LATTICE STATICS WITH KANZAKI FORCES: MARGIN COMMENTS
Hydrogen in a niobium wiring metal

The result under comment

A defect sits in a harmonic host crystal. With D(k) the Fourier transform of the host force constants and F(k) that of the forces which the defect exerts on the host atoms at their relaxed positions,

  u(k) = D(k)⁻¹ F(k), k ≠ 0.

If these forces do not change during relaxation, the relaxation energy is

  ΔE = −½ F·G·F = −(1/2N) Σ_{k≠0} F(k)† D(k)⁻¹ F(k).

Note 1. On the symbols

The host is a Bravais crystal of N atoms in a periodic cell of fixed shape and volume. Its atoms move from R to R + u(R). The conventions are

  F(k) = Σ_R F(R) e^(−ik·R), u(R) = (1/N) Σ_k u(k) e^(ik·R),
  D(k) = Σ_R Φ(R) e^(−ik·R).

Φ(R−R′) is the matrix of second derivatives of the perfect host's energy, without mass factors. A dot between two fields sums over atoms and components. With these conventions A·B = (1/N) Σ_k A(k)†B(k) for real fields, which is where the factor 1/N in ΔE comes from.

ΔE is the energy of the relaxed configuration minus that with all host atoms on their ideal sites.

Note 2. On the missing term k = 0

A rigid shift of the host costs no energy, so Σ_R Φ(R) = 0 and D(0) = 0. This matrix has no inverse. The equation at k = 0 therefore reads 0 = F(0), which demands that the defect forces sum to zero. They do: the defect–host energy depends on relative positions, so the forces on the host sum to minus the force on the defect atom, and that force vanishes at equilibrium. Setting u(0) = 0 fixes the free rigid shift. Accordingly

  G(R) = (1/N) Σ_{k≠0} D(k)⁻¹ e^(ik·R)

inverts Φ on fields of zero mean.

Note 3. First derivation: force balance, then growing forces

Step 1. Write the energy as E(u) = E_host + ½ u·Φu + W(u), where W is the defect–host energy with the defect atom at equilibrium. Define the Kanzaki force as F = −∂W/∂u, taken at the relaxed u. Setting ∂E/∂u = 0 gives

  Σ_R′ Φ(R−R′) u(R′) = F(R).

The derivative is taken at the solution, so the force belongs to the relaxed positions.

Step 2. Multiply by e^(−ik·R) and sum over R. With R = R′ + S the left side factorises:

  [Σ_S Φ(S) e^(−ik·S)] [Σ_R′ u(R′) e^(−ik·R′)] = D(k) u(k).

Hence D(k)u(k) = F(k), and u(k) = D(k)⁻¹F(k) for k ≠ 0. In real space, u = GF.

Step 3. Now let the forces be fixed, so that W(u) = W(0) − F·u. Replace F by λF, with λ running from 0 to 1. The equilibrium displacement is u_λ = λGF, and the energy relative to ideal sites is

  ε(λ) = ½ u_λ·Φu_λ − λF·u_λ.

Differentiate with respect to λ. The part that acts through u_λ vanishes, because u_λ is stationary. What remains is

  dε/dλ = −F·u_λ = −λ F·G·F.

Since ε(0) = 0, integration gives ΔE = ε(1) = −½ F·G·F. The sum rule of Note 1 turns this into the k-sum.

Note 4. Second derivation: completing the square, wave by wave

Step 1. For a given force field F of zero sum, consider the function q(u) = ½ u·Φu − F·u. Insert the Fourier series before any minimisation:

  q = (1/N) Σ_{k≠0} [½ u(k)†D(k)u(k) − Re F(k)†u(k)].

Step 2. Because Φ_ij(R) = Φ_ji(−R), D(k) is Hermitian. Put v(k) = u(k) − D(k)⁻¹F(k). Expanding the product confirms that each bracket equals

  ½ v(k)†D(k)v(k) − ½ F(k)†D(k)⁻¹F(k).

Step 3. If D(k) is positive definite for k ≠ 0, the first term is at least zero, and it vanishes for v(k) = 0. The waves k and −k are not independent, since real displacements require u(−k) = u(k)*. The choice v = 0 respects this, because D(−k) = D(k)* and F(−k) = F(k)*. So all brackets reach their minima together, at u(k) = D(k)⁻¹F(k), and

  min q = −(1/2N) Σ_{k≠0} F(k)†D(k)⁻¹F(k).

Step 4. For fixed forces q(u) = E(u) − E(0), so this minimum is ΔE. For a general W, build q with the forces at the relaxed positions. Then q and E have the same gradient there, so the relaxed u is a stationary point of q. By Step 2, q has one such point of zero mean, namely u(k) = D(k)⁻¹F(k).

Note 5. On the factor ½

Let the forces be fixed. At equilibrium Φu = F, so the host stores ½ u·Φu = ½ F·u, while the defect–host energy falls by F·u. Half of this gain is paid back as host distortion.

Note 6. On putting relaxed forces into the energy

The displacement formula takes relaxed forces; the energy formula needs fixed ones. Let the forces change linearly, W(u) = W(0) − F₀·u + ½ u·Ku, with K symmetric. Equilibrium reads (Φ + K)u = F₀, and the relaxed force is F = F₀ − Ku. Substitution gives

  ΔE = −½ F₀·u = −½ F·G·F − ½ u·Ku.

The last term is missed if relaxed forces are inserted into −½ F·G·F. It vanishes for K = 0.

The two curves cross at K = 0: inserting relaxed forces understates the energy gain for K > 0 and overstates it for K < 0. They show ΔE and −½ F·G·F for a single displacement coordinate, where Φ and K are plain numbers and G = 1/Φ, as K varies with Φ and F₀ held fixed.

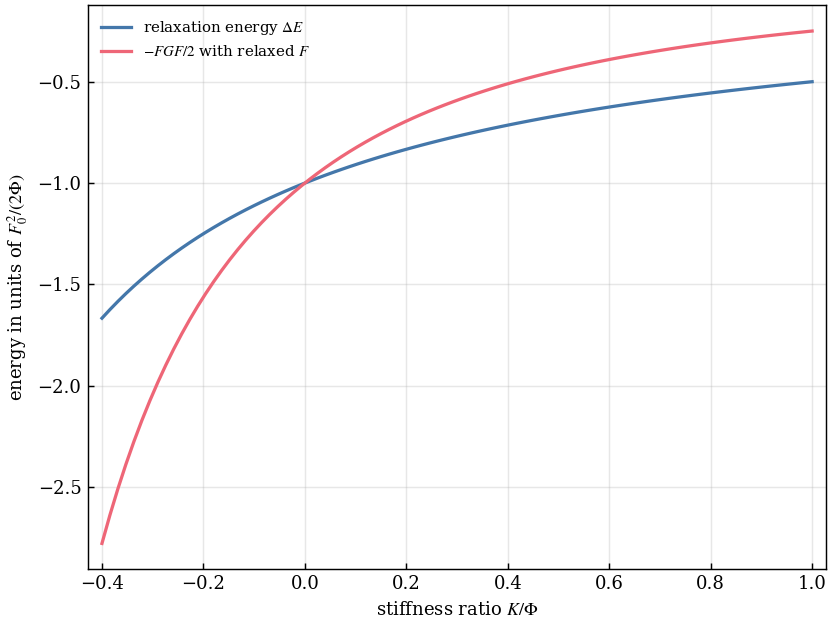

Note 7. What each route assumes

Both routes: a host energy quadratic in u, a periodic cell of fixed shape and volume, defect forces of zero sum, and, for the energy formula, forces independent of u.

First route: D(k) invertible for k ≠ 0, and equilibrium at each λ. Positivity is not used, so this route finds a stationary state without showing that it is a minimum.

Second route: D(k) positive definite for k ≠ 0. This is the stronger premise, and it yields the stronger conclusion that, for fixed forces, the state is the minimum. No path of growing forces is needed.

Note 8. Hydrogen in niobium: the host matrix

Take bcc niobium with an assumed lattice parameter a = 3.3 Å. The compiled room-temperature elastic constants listed by D. N. Blaschke are C₁₁ = 246.5 GPa, C₁₂ = 134.5 GPa and C₄₄ = 28.73 GPa.

The model assumes couplings −Φ(R) to two shells. For R = (a/2)(1,1,1) the diagonal elements are α₁ and the others β₁; the rest of this shell follows by symmetry. For R = a(1,0,0) the xx element is α₂ and the others are zero, and likewise for the other axes. With θ = ka/2, c_i = cos θ_i and s_i = sin θ_i,

  D_xx = 8α₁(1 − c_x c_y c_z) + 4α₂ s_x², D_xy = 8β₁ s_x s_y c_z,

and the other elements follow by permuting the axes. For long waves in a stress-free host, D(k) must equal the atomic volume a³/2 times the elastic (Christoffel) matrix. This gives

  α₁ = aC₄₄/2 = 4.74 N/m,
  α₂ = a(C₁₁ − C₄₄)/2 = 35.9 N/m,
  β₁ = a(C₁₂ + C₄₄)/4 = 13.5 N/m.

Note 9. Hydrogen in niobium: forces and energy

The model places the hydrogen atom on the tetrahedral site a(½,¼,0). Its four nearest niobium atoms lie at (0,0,0), a(1,0,0) and (a/2)(1,1,±1). Each is pushed straight outward by an assumed fixed force f = 1 eV/Å. With phases counted from the hydrogen atom,

  F_x = −(4i f/√5) s_x e^(iθ_y/2),
  F_y = (2f/√5)(c_z e^(−iθ_y/2) − c_x e^(iθ_y/2)),
  F_z = −(4i f/√5) s_z e^(−iθ_y/2).

Moving the origin multiplies F(k) by a common phase, which cancels in F†D⁻¹F. At k = 0 all three components vanish, as Note 2 requires.

Choose a cubic cell of edge 2a, with N = 16 niobium atoms and one hydrogen atom. Its wavevectors are k = (π/a)(m₁,m₂,m₃), with m₁ = 0 to 3 and m₂, m₃ = 0 or 1. D(k) is positive definite at all of them except k = 0, so both routes apply. The k-sum gives

  ΔE = −0.201 eV.

Solving the real-space equations Φu = F in the same cell, three per atom, gives −0.201 eV.

The four neighbours are equivalent by symmetry, so each has the same outward displacement u_r. Then F·u = 4f u_r, and ΔE = −½ F·u yields

  u_r = −ΔE/(2f) = 0.100 Å.

Both numbers belong to this model, with its assumed force, couplings and cell.